Orthogonality-constrained SCF and singular overlap: response of a C 1s → π* excitation

Statement

Let Φ₀ and Φ₁ be N-electron determinants of real orthonormal spin orbitals. Φ₀ is the fixed Hartree–Fock ground state of a Hamiltonian H with one- and two-electron terms. P₁ projects on the occupied space of Φ₁, and F is the Fock operator of Φ₁, so that E = ⟨Φ₁|H|Φ₁⟩ varies as δE = tr(F δP₁). Singular value decomposition of the overlap matrix of the two occupied sets gives paired orbitals uₖ of Φ₀ and wₖ of Φ₁, with ⟨uₖ|wₗ⟩ = σₖδₖₗ and σₖ ≥ 0. The determinants are built from these orbitals, and m counts the vanishing σₖ. The pairing fixes the relative sign of the determinants when m = 0; otherwise that sign is a convention.

1. The overlap is S = ⟨Φ₀|Φ₁⟩ = ∏σₖ. It vanishes if and only if the occupied space of Φ₀ contains a normalised hole orbital h with P₁h = 0.

2. Under this constraint, with h free to turn within that space, E is stationary when the occupied orbitals φ of Φ₁ obey the self-consistent field (SCF) equations

QFQφ = εφ, with Q = 1 − |h⟩⟨h|,

and ⟨h|FP₁|i⟩ = 0 for every occupied orbital i of Φ₀ orthogonal to h.

3. At such a point with m = 1, let p be the partner of h in Φ₁ and S′ the product of the nonzero σₖ. All occupied–virtual elements of F vanish except possibly λ = ⟨h|F|p⟩. Turning p into p cos x + h sin x gives S = S′ sin x, and dE/dx = 2λ at x = 0.

4. The coupling H₀₁ = ⟨Φ₀|H|Φ₁⟩ vanishes for m > 2.

Question

A model of acetylene has a 1s spin orbital c on one carbon and a π* spin orbital d of the same spin, which share one electron. Three π electrons, the spectators, each occupy their own pair of spin orbitals, aₖ on that carbon and bₖ on the other. These orbitals are orthonormal, and all other electrons are frozen. With n denoting occupation operators,

H = Δ n(d) + v(c†d + d†c) − Σₖ {t(aₖ†bₖ + bₖ†aₖ) + (U/2)[1 − n(c)][n(aₖ) − n(bₖ)]}.

The assumed parameters are the unrelaxed gap Δ = 290 eV, the hopping t = 3 eV and the core-hole attraction U = 8 eV. Axial symmetry makes v = 0 at the start. All numbers below belong to this model.

How do the excitation energy ω = E − ⟨Φ₀|H|Φ₀⟩, the overlap and the coupling respond to the following changes?

A. U rises by δU = 1 eV.
B. At the original U, a transverse perturbation produces an assumed v = 2 eV.
C. Starting from B, the constraint is released.
D. Starting from B, one or two spectators are promoted to orbitals orthogonal to their ground orbitals.

Answer

A lowers ω and S′. B raises ω and makes λ and H₀₁ nonzero while S stays zero. C raises ω further and makes S positive. In D the first promotion reduces |H₀₁| and the second removes it.

Proof of the statement

The overlap of two determinants is the determinant of their orbital overlaps, which are diagonal in the paired orbitals. Since P₁uₖ = σₖwₖ, a zero singular value is equivalent to an orbital h with P₁h = 0. This proves 1.

Every allowed variation combines a rotation of Φ₁ at fixed h with a joint rotation of h and Φ₁. Stationarity under the first kind makes QFQ commute with P₁, which gives the eigenvalue equation. The second kind is generated by κ = x(|i⟩⟨h| − |h⟩⟨i|). With P₁h = 0 it gives

δE = tr(F[κ, P₁]) = −2x⟨h|FP₁|i⟩,

which proves 2.

The eigenvalue equation removes the elements of F between occupied orbitals and virtual orbitals orthogonal to h. Choosing i = uₖ gives σₖ⟨h|F|wₖ⟩ = 0, so for m = 1 the element λ alone remains. Turning p replaces the zero on the diagonal of the overlap matrix by sin x, and δP₁ = x(|h⟩⟨p| + |p⟩⟨h|) gives δE = 2λx. This proves 3.

Each term of H acts on at most two electrons, and each remaining electron contributes a factor σₖ. For m > 2 one of these factors is zero, which proves 4.

Solution of the model

Write the active orbital as c cos θ + d sin θ and each spectator as aₖ cos(π/4 − γ) + bₖ sin(π/4 − γ). The density matrix has no elements between different pairs. F then has none either, so stationarity in the angles suffices. With q = sin²θ,

E = Δq + v sin 2θ − 3[t cos 2γ + (Uq/2) sin 2γ].

The minimum over γ has tan 2γ = Uq/(2t), which leaves

E(θ) = Δq + v sin 2θ − 3√(t² + U²q²/4).  (1)

Φ₀ lies at the minimum θ₀, with spectator angle γ₀. Take h at θ₀, p at θ₀ + π/2, and the relaxed spectators of Φ₁ at γ₀ + η. This satisfies statement 2, because p spans what Q leaves of its pair and each i lies outside that pair. The singular values are 0 and three times cos η. The signs of λ and H₀₁ below refer to this choice of p.

At v = 0 both θ₀ and γ₀ vanish. With R = √(t² + U²/4),

sin 2η = U/(2R), η = 0.464 rad,
ω = Δ − 3(R − t) = 284.0 eV,
S′ = cos³η = 0.716.

The polarised spectators raise ⟨c|F|c⟩ by (3U/2) sin 2η. The gap of F between c and d is therefore

Δ* = Δ − 3U²/(4R) = 280.4 eV.

Predictions by reasoning

The predictions use these starting values, require Δ* > 0, and hold to lowest order in δU or v.

A. A deeper hole attracts the already polarised spectators more strongly, which lowers E. It also polarises them further, which reduces their overlap with the ground orbitals. By stationarity, the explicit dependence of E on U gives the first-order shift, and Φ₀ has no hole to respond. With dη/dU = t/(4R²),

δω = −(3/2) sin 2η δU,
δS′ = −3 cos²η sin η t δU/(4R²).

The orbitals h = c and p = d do not change, so S and λ stay zero.

B. Near θ = 0, the variable part of (1) is Δθ² + 2vθ. Hence θ₀ = −v/Δ, and the ground energy falls by v²/Δ. Near θ = π/2 + y the variable part is −Δ*y² − 2vy, and the constraint imposes y = θ₀. The two energies move apart:

δω = v²(3Δ − Δ*)/Δ².

The tilt θ₀ suits the gap Δ and is too small to diagonalise F with its smaller gap Δ*. It leaves

λ = v + Δ*θ₀ = v(1 − Δ*/Δ).

For the coupling, expand each spectator of Φ₁ as cos η times its ground orbital plus sin η times the orthogonal orbital at γ₀ + π/2. Brillouin's theorem removes the single replacement h → p, and statement 4 removes triple and higher replacements. Each of the three double replacements has the matrix element

G = −(U/4) sin 2θ₀ cos 2γ₀ ≈ Uv/(2Δ),

so H₀₁ = 3G sin η cos²η. Orthogonal determinants can thus still be coupled by H.

C. The release opens the rotation x = θ₀ − y of statement 3, along which δE = 2λx − Δ*x². The unconstrained solution is a maximum in this direction, at x = λ/Δ*. It therefore lies above the constrained one:

δω = λ²/Δ*, S = S′λ/Δ*.

D. One promotion, to the orbital at γ₀ + π/2, gives m = 2. A single double replacement survives, with amplitude cos²η, so H₀₁ = G cos²η. This is the coupling of B multiplied by 1/(3 sin η) = 0.745. Two promotions give m = 3 and H₀₁ = 0.

The couplings for m = 1 and m = 2, plotted against U at Δ = 290 eV, t = 3 eV and v = 2 eV, cross near U = 4.85 eV, where sin η = 1/3. For a weaker core hole the spectators relax little, and the m = 1 coupling, which starts as U², lies below the m = 2 coupling, which starts linearly. The first promotion therefore reduces |H₀₁| only to the right of the crossing, where the assumed U = 8 eV lies.

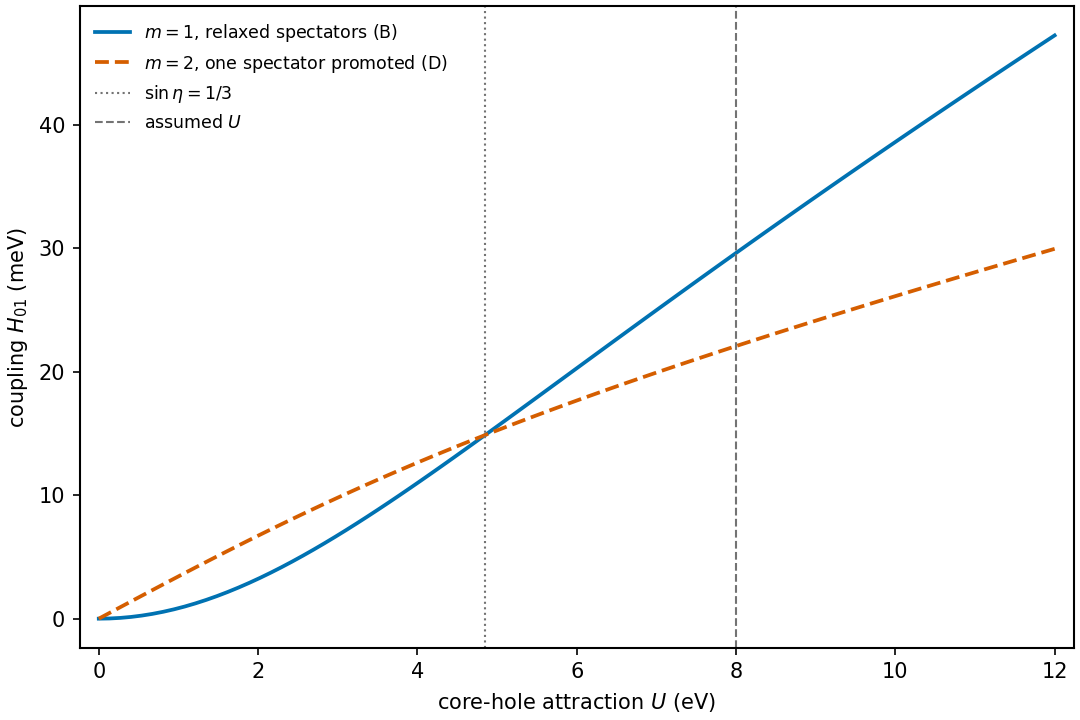

Calculation

Case A follows from the closed forms at U + δU. For B to D, the stationary points of (1) are found numerically and λ is taken from F. Overlaps and couplings are evaluated among the 16 configurations with one electron in each pair.

Change | Quantity | Predicted | Calculated
A | δω (eV) | −1.200 | −1.225
A | δS′ | −0.0322 | −0.0302
B | δω (meV) | 28.04 | 28.04
B | λ (meV) | 66.21 | 66.19
B | H₀₁, m = 1 (meV) | 29.61 | 29.60
C | δω (meV) | 0.01563 | 0.01562
C | S | 1.690 × 10⁻⁴ | 1.689 × 10⁻⁴
D | H₀₁, m = 2 (meV) | 22.07 | 22.07
D | H₀₁, m = 3 (meV) | 0 | 0

Every change has the predicted sign. In A the fall of ω exceeds the linear prediction because R is convex in U. In B to D the nonzero predictions agree with the calculation to better than one percent.